Appendix. Effective work function of a thin metal under a second metal

1. Model and statement

An oxide fills x < 0, metal 1 the film 0 < x < t, and metal 2 the half-space x > t. The stack is laterally uniform, a prime denotes d/dx, e > 0 is the elementary charge, and the equations are in SI units. Metal i (i = 1, 2) has a uniform background permittivity εᵢ, which excludes the response of its conduction electrons. Let δn(x) be the electron density in excess of the neutral bulk value, φ the electrostatic potential and D = −εᵢφ′ the displacement. Gauss's law reads

D′ = −e δn.  (1)

Linear Thomas–Fermi screening is the premise that the chemical potential of the electrons, measured from the local electrostatic energy −eφ, equals ζᵢ + δn/gᵢ. Here ζᵢ is its value in the neutral bulk, and gᵢ is a constant density of states per unit volume and energy. The screening lengths and two ratios are defined by

Lᵢ = √[εᵢ/(e²gᵢ)],  s = t/L₁,  r = ε₁L₂/(ε₂L₁).  (2)

Neither interface carries a sheet charge, and the contact between the metals carries no dipole layer. The oxide field is zero, so D(0) = 0.

The effective work function Φ_eff is the height above the Fermi level E_F of the oxide's vacuum level at the interface, meaning its conduction band edge plus its electron affinity. This level is written w − eφ(0), where φ(0) is taken on the metal side and w is a fixed energy step that contains the dipole of the metal–oxide bonds. Thus

Φ_eff = w − [E_F + eφ(0)].  (3)

A thick electrode made of metal i is neutral at zero field and has the effective work function Φᵢ = w − ζᵢ. The same w is used for both metals, so that ΔΦ = Φ₂ − Φ₁ = ζ₁ − ζ₂. The result to be derived is

Φ_eff = Φ₁ + (Φ₂ − Φ₁)/[cosh(t/L₁) + r sinh(t/L₁)].  (4)

2. Route A: matching solutions of the screening equation

In equilibrium the Fermi level has one value throughout both metals:

E_F = ζᵢ + δn/gᵢ − eφ.  (5)

Define u(x) = w − E_F − eφ(x), so that u(0) = Φ_eff by (3). Equation (5) becomes δn = gᵢ(Φᵢ − u), and the displacement is D = εᵢu′/e. Inserting both in (1) gives the screening equation

u″ = (u − Φᵢ)/Lᵢ².  (6)

In the film, D(0) = 0 requires u′(0) = 0 and removes the solution sinh(x/L₁). In metal 2, boundedness removes the growing exponential. Hence

u = Φ₁ + A cosh(x/L₁)  for 0 < x < t,
u = Φ₂ + B exp[−(x − t)/L₂]  for x > t.  (7)

Without a dipole layer u is continuous at x = t, and without a sheet charge εᵢu′ is continuous there. These two conditions read

A cosh s − B = ΔΦ,
(ε₁/L₁) A sinh s = −(ε₂/L₂) B.  (8)

The second gives B = −rA sinh s, and the first then gives

A = ΔΦ/(cosh s + r sinh s).  (9)

Since Φ_eff = u(0) = Φ₁ + A, this proves (4). By (1), the charge per unit area of the film is Q = D(t) = ε₁A sinh s/(eL₁), or

Q = ΔΦ/{e[(L₁/ε₁) coth s + L₂/ε₂]}.  (10)

For Φ₂ < Φ₁ this charge is negative: the film has gained electrons from metal 2.

3. Route B: minimum energy and a probe charge

The second route obtains Φ_eff as a derivative of the energy, without using (6) or the continuity of the potential. Place a probe sheet of charge σ per unit area at x = 0, on the metal side of the step w, and give the metals σ/e extra electrons per unit area. The whole is neutral and the oxide remains free of field. The displacement starts from σ just inside the film, takes some value Q at x = t, and vanishes as x → ∞.

Integrating the chemical potential over density gives the electronic energy density ζᵢδn + δn²/(2gᵢ), to which the field adds D²/(2εᵢ). By (1), the film holds (σ − Q)/e excess electrons per unit area and metal 2 holds Q/e. The energy per unit area, counted from the state in which both metals are locally neutral, is therefore

U = (ζ₁σ − ΔΦ Q)/e + U₁ + U₂,
Uᵢ = (1/(2εᵢ)) ∫ (D² + Lᵢ²D′²) dx,  (11)

with each integral taken over metal i. Equilibrium is the minimum U_min(σ) over all profiles D(x).

Adding dσ to the sheet costs φ(0) dσ, and adding the compensating dσ/e electrons costs E_F dσ/e. Hence e dU_min/dσ = E_F + eφ(0), and (3) becomes

Φ_eff = w − e dU_min/dσ  at σ = 0.  (12)

The minimum is found in three steps: over the profile in metal 2, over the profile in the film, and over Q.

In metal 2, write D² + L₂²D′² = (D + L₂D′)² − L₂(D²)′. The last term integrates to L₂Q². The square is non-negative and vanishes for D = Q exp[−(x − t)/L₂], so

min U₂ = L₂Q²/(2ε₂) = (L₁/(2ε₁)) rQ².  (13)

In the film, write D as the straight line through its end values plus a sine series, with all sums running over n = 1, 2, …:

D = σ(1 − x/t) + Qx/t + Σ bₙ sin(nπx/t).

The straight line has the sine coefficients cₙ = 2[σ − (−1)ⁿQ]/(nπ). The derivative D′ consists of the constant (Q − σ)/t and of cosines orthogonal to it. Parseval's theorem, applied to D and to D′, gives

U₁ = (L₁/(2ε₁)) {(Q − σ)²/s + (s/2) Σ [(cₙ + bₙ)² + (nπ/s)²bₙ²]}.  (14)

Each bₙ appears in one term of the sum. That term is smallest at bₙ = −cₙs²/(s² + n²π²), where it equals cₙ²n²π²/(s² + n²π²). Therefore

min U₁ = (L₁/(2ε₁)) {(Q − σ)²/s + 2s Σ [σ − (−1)ⁿQ]²/(s² + n²π²)}.  (15)

For s > 0 the partial-fraction expansions of the hyperbolic functions are

coth s = 1/s + 2s Σ 1/(s² + n²π²),
1/sinh s = 1/s + 2s Σ (−1)ⁿ/(s² + n²π²).

On expanding the squares in (15), the first series multiplies σ² + Q² and the second multiplies −2σQ. Together with (13), the energy becomes

U = (ζ₁σ − ΔΦ Q)/e + (L₁/(2ε₁)) [(σ² + Q²) coth s − 2σQ/sinh s + rQ²].  (16)

The condition ∂U/∂Q = 0 gives

Q = [ε₁ΔΦ/(eL₁) + σ/sinh s]/(coth s + r),  (17)

which at σ = 0 agrees with (10). Because U is stationary in Q, the derivative in (12) may be taken at fixed Q:

e dU_min/dσ = ζ₁ + (eL₁/ε₁)(σ coth s − Q/sinh s).

Inserting (17) and w − ζ₁ = Φ₁ yields

w − e dU_min/dσ = Φ₁ + ΔΦ/(cosh s + r sinh s) − eσ/C,
1/C = (L₁/ε₁)(sinh s + r cosh s)/(cosh s + r sinh s).  (18)

At σ = 0 this is (4).

4. What each route assumes

Both routes treat the metals as uniform continua with a sharp planar boundary, a local permittivity and a local, linear relation between density and chemical potential. Both take ζ₁, g₁, ε₁ and w to be independent of t. If metal 2 placed directly on the oxide has a different step w₂, and hence the effective work function Φ₂* = w₂ − ζ₂, the value to be used in (4) is Φ₂ = Φ₂* + w − w₂.

The energy range over which gᵢ must be constant follows from (7). The departure |δn|/gᵢ of the chemical potential from its bulk value is largest at x = t, where it equals

|ΔΦ|/(1 + r tanh s) in metal 1,
|ΔΦ| r tanh s/(1 + r tanh s) in metal 2.  (19)

These two add up to |ΔΦ|. Linearity is thus required over at least |ΔΦ|/2 in one of the metals, however small the shift at the oxide may be.

Route A assumes equilibrium point by point, in the form (5), and a bounded potential that is twice differentiable within each metal. It imposes the interface conditions explicitly and needs no energy functional. A fixed dipole layer that raises φ by V_d on passing from metal 1 to metal 2 would enter the first line of (8), replacing ΔΦ by ΔΦ + eV_d.

Route B assumes the energy (11), overall neutrality and the thermodynamic relation (12). It admits every continuous profile for which D and D′ are square-integrable. With εᵢ and gᵢ positive, the energy is strictly convex and its minimum is unique. Continuity of the potential is not imposed; its place is taken by the absence of an interface term in (11). The dipole layer would add the term −V_dQ, which again replaces ΔΦ by ΔΦ + eV_d.

The probe sheet sets the same boundary value of D as an oxide displacement σ would. Equation (18) therefore also shows what the zero-field premise removes: a term −eσ/C, in which C is the screening capacitance per unit area of the two-metal electrode.

The Euler–Lagrange equation of (11) is D″ = D/Lᵢ², which is also the derivative of (6). The routes are thus independent in method and describe the same physical model.

5. Limits and a model gate

Let f = (Φ_eff − Φ₁)/ΔΦ = 1/(cosh s + r sinh s). The denominator increases with s, so f falls monotonically from 1 at t = 0 to 0 as t → ∞. In terms of exponentials,

f = [2/(1 + r)] exp(−s)/[1 + p exp(−2s)],  p = (1 − r)/(1 + r).  (20)

Since |p| < 1, the decay length at large s is L₁, and metal 2 sets the prefactor 2/(1 + r). By (2), r = √[ε₁g₁/(ε₂g₂)]. Metals are called matched when ε₁g₁ = ε₂g₂; then r = 1 and f = exp(−t/L₁) at every thickness.

Setting f = 1/2 gives (1 + r)y² − 4y + 1 − r = 0 for y = exp(s). The root above 1 gives the thickness at which half of ΔΦ remains:

t_half = L₁ ln{[2 + √(3 + r²)]/(1 + r)}.  (21)

Consider a model gate with the geometry of 1 nm of TiN under thick TiAl on HfO₂. All its material parameters are assumed, so the results belong to the model and not to these compounds. The assumed values are Φ₁ = 4.7 eV, Φ₂ = 4.1 eV, ε₁ = 4 ε₀ and ε₂ = 4 ε₀, with ε₀ the vacuum permittivity, L₂ = 0.05 nm, and the three values of L₁ in the table.

L₁ (nm) | r | Φ_eff − Φ₁ (meV) | −Q/e (cm⁻²) | t_half (nm)
0.1 | 0.50 | −0.0363 | 8.84 × 10¹³ | 0.0930
0.25 | 0.20 | −18.3 | 4.42 × 10¹³ | 0.284
0.5 | 0.10 | −145 | 2.33 × 10¹³ | 0.611

For the first row, (19) requires g₁ to be constant over 0.400 eV, although the shift at the oxide has a magnitude of 0.0363 meV. At fixed t, L₂ and permittivities, both s and r decrease as L₁ grows, so the magnitude of the shift increases with L₁. Solving (4) for L₁ shows that the model gate has its effective work function lowered by at least 100 meV when L₁ is at least 0.423 nm.

The effective work function Φ_eff given by (4) is plotted against the film thickness t for the three values of L₁ in the table, with L₂ = 0.05 nm, ε₁ = 4 ε₀ and ε₂ = 4 ε₀ held fixed. Each curve rises from Φ₂ = 4.1 eV at t = 0 toward Φ₁ = 4.7 eV, and a longer screening length lets the influence of metal 2 persist through a thicker film. At the model gate's thickness of 1 nm, only the curve for L₁ = 0.5 nm still lies more than 100 meV below Φ₁.

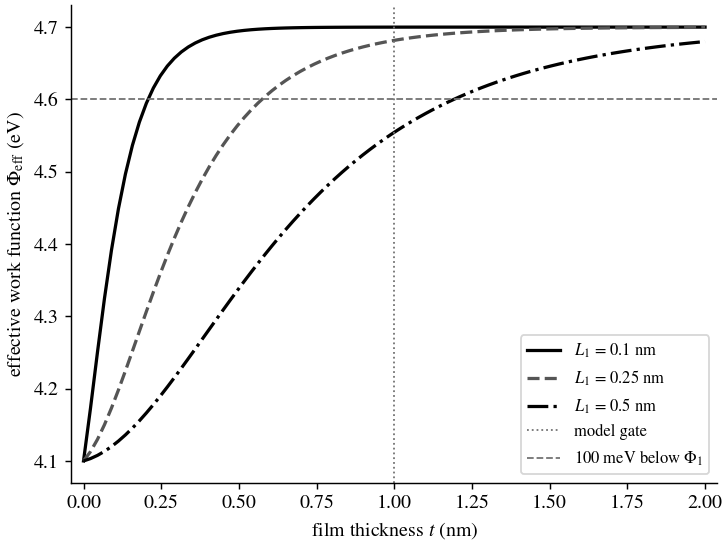

